Dear Marta,

In the model below, with the solute diffusivity $D$, the freezing range $\Delta T_0$ and the thermal gradient $G^*$ given, two neutral wavelengths and their front speeds fix the partition coefficient $k$, the capillary constant $\Gamma$ and the speed of absolute stability. The readings below are made for this exercise and rounded as data are. A neutral ripple is one that neither grows nor decays.

| Reading | Front speed $V$ (m/s) | Neutral wavelength $\lambda$ (nm) |
|---|---|---|
| 1 | 0.20 | 76 |
| 2 | 0.50 | 104 |

The standard errors are independent: 2 % in each speed and 2 nm in each wavelength.

**Model.** I treat your remelted Ag–Cu wiring layer as a model dilute alloy with an unbounded front. Solute diffuses in the liquid alone, with an assumed $D$ = 2 × 10⁻⁹ m²/s. The front is in local equilibrium, with constant $k<1$ and liquidus slope $m<0$, the same at both speeds. The assumed freezing range is $\Delta T_0$ = 20 K. Heat flow is quasi-static, with temperature perturbations obeying Laplace's equation.

**Neutral condition.** Let $z$ point into the liquid, in the frame of the front. The flat front has the solute gradient $G_c<0$ in the liquid, with $mG_c=V\Delta T_0/D$. Displace the front to $z=\delta\cos qx$, with $q=2\pi/\lambda$. The stationary solute perturbation is $A\,\delta\,e^{-bz}\cos qx$, where

$$b=\frac{V}{2D}+\sqrt{\left(\frac{V}{2D}\right)^2+q^2}.$$

Solute balance to first order in $\delta$ gives $A=-kVG_c/[Db-(1-k)V]$. The liquid concentration at the front therefore changes by $(G_c+A)\,\delta\cos qx$. Its temperature changes by $[m(G_c+A)-\Gamma q^2]\,\delta\cos qx$. For a stationary ripple, heat balance sets this bracket equal to $G^*=(k_sG_s+k_lG_l)/(k_s+k_l)$, where $k_{s,l}$ and $G_{s,l}$ are the thermal conductivities and temperature gradients of solid and liquid. Hence

$$mG_c\,\frac{b-V/D}{b-(1-k)V/D}=G^*+\Gamma q^2.$$

Now set

$$y=\frac{bD}{V}-1=\sqrt{\frac14+\left(\frac{qD}{V}\right)^2}-\frac12 .$$

Since $q^2D^2/V^2=y(1+y)$, division by $q^2$ gives

$$\frac{D\Delta T_0}{V(1+y)(y+k)}=\Gamma+\frac{G^*}{q^2}.$$

The left side falls as $y$ grows from zero, where it equals $D\Delta T_0/(kV)$. For $G^*\ge0$, no neutral mode with $q>0$ is left above

$$V_{abs}=\frac{D\Delta T_0}{k\Gamma}.$$

**Inversion.** First set $G^*=0$. With $\Lambda=D\Delta T_0/\Gamma$ and $x=1/[V(1+y)]$, the condition is a straight line, $y=\Lambda x-k$. Your readings give $y_1$ = 0.466 and $y_2$ = 0.0553, so

$$\Lambda=\frac{y_1-y_2}{x_1-x_2},\qquad k=\Lambda x_2-y_2,\qquad V_{abs}=\frac{\Lambda}{k}.$$

| Parameter | Value | Standard error (%) |
|---|---|---|
| $k$ | 0.459 | 9.2 |
| $\Gamma$ (K m) | 1.48 × 10⁻⁷ | 7.7 |
| $V_{abs}$ (m/s) | 0.591 | 2.1 |

The errors hold $D$ and $\Delta T_0$ fixed. They follow from the line.

Front speed $V$ runs along the horizontal axis of the figure, and the curve is the neutral wavelength for $G^*=0$, with $D$ = 2 × 10⁻⁹ m²/s, $\Delta T_0$ = 20 K, $k$ = 0.459 and $\Gamma$ = 1.48 × 10⁻⁷ K m held fixed. The wavelength passes through a minimum between your two readings, then climbs ever more steeply towards $V_{abs}$ = 0.591 m/s, just beyond the right edge.

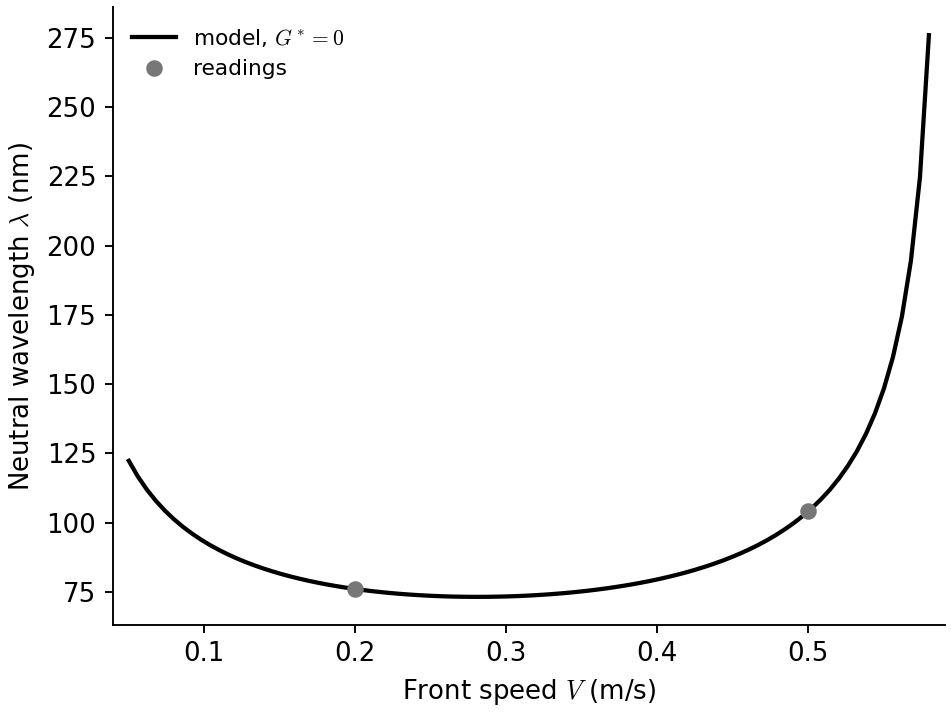

**Errors.** Differentiating the line at each reading gives $x_i\,d\Lambda-dk=e_i$, with

$$e_i=(y_i+k)\,d\ln V_i+s_i\,(d\ln D-d\ln V_i-d\ln\lambda_i),$$

$$s_i=2y_i\left(1+\frac{k}{1+2y_i}\right).$$

Solving the pair, and using $\Lambda x_i=y_i+k$,

$$d\ln\Lambda=\frac{e_1-e_2}{y_1-y_2},\qquad dk=\frac{(y_2+k)e_1-(y_1+k)e_2}{y_1-y_2},$$

$$d\ln V_{abs}=\frac{y_1e_2-y_2e_1}{k\,(y_1-y_2)}.$$

At fixed $D$, the variance of $e_i$ is

$$E_i^2=s_i^2\left(\frac{\delta\lambda_i}{\lambda_i}\right)^2+(y_i+k-s_i)^2\left(\frac{\delta V_i}{V_i}\right)^2.$$

The two readings are independent, so their contributions add in squares. At fixed $D$ and $\Delta T_0$, $\Gamma$ has the relative error of $\Lambda$.

The relative error of $V_{abs}$ is less than a third of that of $k$ or $\Gamma$, because the errors of $k$ and $\Lambda$ are correlated. As reading 2 approaches absolute stability, $y_2\to0$ and $d\ln V_{abs}\to d\ln V_2$: the speed reading alone then sets the error.

The assumed $D$ acts on both readings together. To first order, its relative error enters $k$ multiplied by 2.38, but enters $V_{abs}$ multiplied by

$$\frac{4y_1y_2}{(1+2y_1)(1+2y_2)},$$

which is 0.0481. An error in $\Delta T_0$ leaves $k$ and $V_{abs}$ unchanged and passes in proportion into $\Gamma$.

**Thermal gradient.** Now restore $G^*$, with an assumed 5 × 10⁶ K/m at both speeds. Solving the two full conditions together gives $k$ = 0.454, $\Gamma$ = 1.48 × 10⁻⁷ K m and $V_{abs}$ = 0.598 m/s. Each shift is smaller than the standard error in the table. For this model layer, then, at fixed $D$, a better $k$ calls first for a better $\lambda_1$: that reading contributes the largest share of the variance of $k$.

Yours,
Henrik